## Short-range error of the RPA in a two-site model, and the RPA+ surface term

### Model and conventions

Two electrons, one of each spin, occupy two equivalent sites with hopping amplitude $t>0$ and on-site repulsion $U\ge 0$. With site occupations $n_1+n_2=2$, put $\delta=(n_1-n_2)/2$. The repulsion then becomes

$$\frac U2\sum_{i=1}^{2} n_i(n_i-1)=U\delta^2 .$$

The on-top pair function is $g=\langle n_i(n_i-1)\rangle/\langle n_i\rangle^2$. Since $\langle n_i\rangle=1$ and $\langle\delta\rangle=0$ by symmetry, $g=\langle\delta^2\rangle$. Without interaction both electrons occupy the bonding orbital and $g=1/2$, the value of the unpolarized non-interacting electron gas.

The correlation energy $E_c$ is the total energy minus the expectation value of the Hamiltonian in the non-interacting ground state, $-2t+U/2$. RPA means the direct random-phase approximation: the non-interacting response is screened by the repulsion, without an exchange kernel. Symmetry fixes the site densities at every interaction strength $\lambda U$, $0\le\lambda\le1$, so $t$ stays unchanged along this path.

### Exact solution

In the even singlet space, spanned by the covalent state and the even doubly occupied state, the Hamiltonian has diagonal elements $0$ and $U$ and off-diagonal element $-2t$. Its lower eigenvalue gives

$$E_c=2t-\sqrt{4t^2+U^2/4}=-\frac{U^2}{16t}+O(U^4).$$

The Hellmann–Feynman theorem gives the pair function as the derivative of the total energy with respect to $U$:

$$g=\frac12-\frac{U}{2\sqrt{U^2+16t^2}}=\frac12-\frac{U}{8t}+O(U^3).$$

### RPA solution

The operator $\delta$ excites either electron across the gap $2t$ with amplitude $1/2$. The non-interacting response is therefore $\chi_0(\omega)=2t/(\omega^2-4t^2)$. The repulsion $\lambda U\delta^2$ induces the potential $2\lambda U\langle\delta\rangle$, so

$$\chi_\lambda=\frac{\chi_0}{1-2\lambda U\chi_0}=\frac{2t}{\omega^2-\Omega_\lambda^2},\qquad \Omega_\lambda=2\sqrt{t^2+\lambda tU}.$$

The fluctuation–dissipation theorem yields

$$\langle\delta^2\rangle_\lambda=-\frac1\pi\int_0^\infty d\omega\,\chi_\lambda(i\omega)=\frac{t}{\Omega_\lambda}.$$

At $\lambda=1$ this is

$$g^{\rm RPA}=\frac{1}{2\sqrt{1+U/t}}=\frac12-\frac{U}{4t}+O(U^2).$$

Integrating $U(\langle\delta^2\rangle_\lambda-1/2)$ over $\lambda$ gives

$$E_c^{\rm RPA}=\sqrt{t^2+tU}-t-\frac U2=-\frac{U^2}{8t}+O(U^3).$$

Both the first-order depletion and the second-order correlation energy are twice the exact ones.

### Origin of the factor two

Write $\delta=\delta_\uparrow+\delta_\downarrow$. Each spin has one electron, so $\delta_\sigma^2=1/4$ is an operator identity, and only the opposite-spin term $2\langle\delta_\uparrow\delta_\downarrow\rangle$ can change $g$.

The RPA screens $\delta$ but leaves $m=\delta_\uparrow-\delta_\downarrow$ at its non-interacting value $\langle m^2\rangle=1/2$. Hence

$$\sum_\sigma\langle\delta_\sigma^2\rangle^{\rm RPA}=\frac12+\frac12\left(g^{\rm RPA}-\frac12\right).$$

Half of the RPA depletion, at every $U$, is a same-spin change that the identity forbids. In second order, the direct energy $-U^2/(8t)$ includes the same-spin part $-U^2/(16t)$. Second-order exchange, $+U^2/(16t)$, removes that part.

For an assumed $t=$ 1 eV and two assumed repulsions, the closed forms give:

| Quantity | $U=$ 0.05 eV | $U=$ 0.5 eV |
|---|---:|---:|
| $1/2-g$, exact | 0.00625 | 0.0620 |
| $1/2-g$, RPA | 0.0120 | 0.0918 |
| Ratio of depletions | 1.93 | 1.48 |
| $E_c$, exact (meV) | −0.156 | −15.6 |
| $E_c$, RPA (meV) | −0.305 | −25.3 |
| Ratio of energies | 1.95 | 1.62 |

The ratios are closer to two at the smaller repulsion, as the expansions require.

How far does the factor of two persist as the repulsion grows? The figure shows the RPA-to-exact ratios of the depletion $1/2-g$ and of the correlation energy against $U$, at fixed $t=$ 1 eV. Both fall steadily from two and eventually drop below one, the depletion ratio at a smaller $U$ than the energy ratio, so at strong repulsion the RPA underestimates both quantities in magnitude.

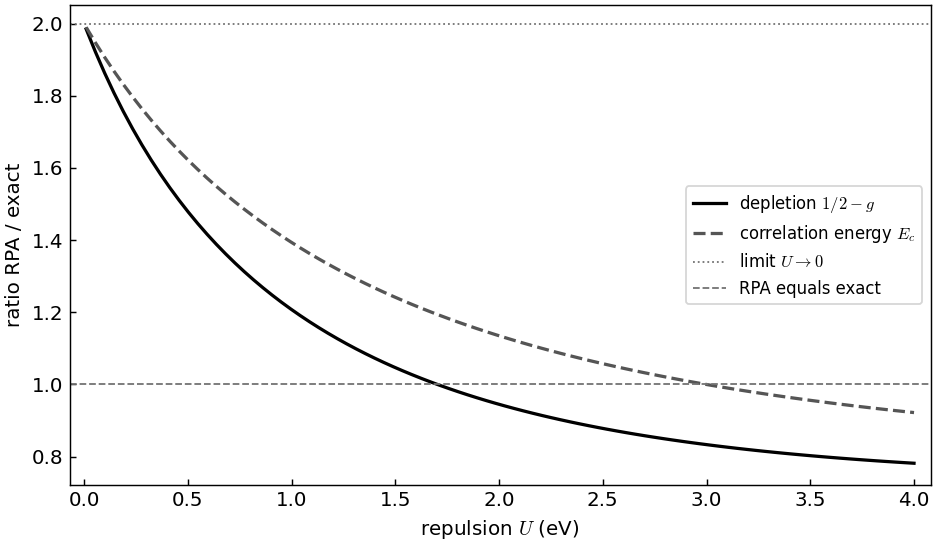

### Comparison with the uniform electron gas

Now use hartree atomic units, with density $n=3/(4\pi r_s^3)$ and Fermi wave number $k_F=(9\pi/4)^{1/3}/r_s$. Let $x=q/(2k_F)$ and $s=\omega/(qk_F)$. The Lindhard response at imaginary frequency is $\chi_0=-(k_F/\pi^2)L(x,s)$, where

$$L=\frac12\left[1+\frac{1+s^2-x^2}{4x}\ln\frac{(1+x)^2+s^2}{(1-x)^2+s^2}-s\left(\arctan\frac{1+x}{s}+\arctan\frac{1-x}{s}\right)\right].$$

Expanding the RPA response to first order in $4\pi/q^2$ and summing over all $\mathbf q$ gives

$$g^{\rm RPA}(0)=\frac12-\frac{72}{\pi^2k_F}\int_0^\infty dx\,x\int_0^\infty ds\,L^2+\dots=\frac12-c\,r_s+\dots,$$

$$c=\frac{2(\pi^2+6\ln2-3)}{5\pi}\left(\frac{4}{9\pi}\right)^{1/3}=0.732.$$

The ring term is the same for all four spin pairs. The Pauli principle forces the same-spin function to vanish at contact, so exchange cancels the two same-spin contributions. The first-order expansion of the full theory is thus $g(0)=1/2-(c/2)r_s$, with $c/2=$ 0.366.

The dimer has the same structure, with $U/(4t)$ in place of $c\,r_s$. In the gas, interaction energies scale as $1/r_s$ and kinetic energies as $1/r_s^2$. The analogue of $U/t$ is therefore proportional to $r_s$, while that of $U^2/t$ is independent of $r_s$. Accordingly, the missing second-order exchange energy per electron is a constant, given by the Onsager–Mittag–Stephen result

$$\Delta_0=\frac{\ln2}{6}-\frac{3\zeta(3)}{4\pi^2}=0.0242\ \text{hartree}.$$

By the Gell-Mann–Brueckner high-density expansion, this is the limit of $\Delta=\varepsilon_c^{\rm unif}-\varepsilon_c^{\rm RPA,unif}$ as $r_s\to0$. The positive sign means that the RPA correlation energy is too negative.

### RPA+ at a jellium surface

The RPA+ correction adds the uniform-gas difference locally:

$$E_c^{\rm RPA+}=E_c^{\rm RPA}+\int d^3r\,n(\mathbf r)\,\Delta(n(\mathbf r)).$$

If $\Delta$ is constant, the added energy is $N\Delta$ and cancels in every difference at fixed electron number $N$. A surface energy is such a difference. For a neutral planar surface with bulk density $\bar n$, subtracting the bulk energy of the same electrons leaves, per area,

$$\sigma_+=\int dz\,n(z)\left[\Delta(n(z))-\Delta(\bar n)\right].$$

The smallest neutral profile with a non-zero $\sigma_+$ has one intermediate step. Take a positive background filling $z<0$ and an electron density $\bar n$ for $z<-w/2$, $\bar n/2$ for $|z|<w/2$, and zero beyond. Halving the density multiplies $r_s$ by $2^{1/3}$. With the model gap $\Delta=\Delta_0/(1+br_s)$, where $b$ is an assumed parameter,

$$\sigma_+=-\frac{\bar n w\Delta_0}{2}\,\frac{(2^{1/3}-1)\,b r_s}{(1+br_s)(1+2^{1/3}br_s)},$$

where $r_s$ refers to the bulk. For $b>0$ the correction lowers the surface energy; for $b=0$ it vanishes.

For a metallic jellium with assumed $r_s=$ 2, $w=$ 2 bohr and $b=$ 0.2, the gap in the bulk is 0.0173 hartree per electron, and

$$\sigma_+=−0.0555\ \text{J/m}^2 .$$

The electrons in the step number $\bar nw/2$ per area, and their correction at the bulk gap would be $\bar nw\Delta(\bar n)/2$. The magnitude of $\sigma_+$ is 6.91 percent of this amount; the rest cancels against the bulk reference. In this surface model, most of the short-range RPA error per electron therefore drops out of the surface energy, and the remainder comes from the density dependence of $\Delta$.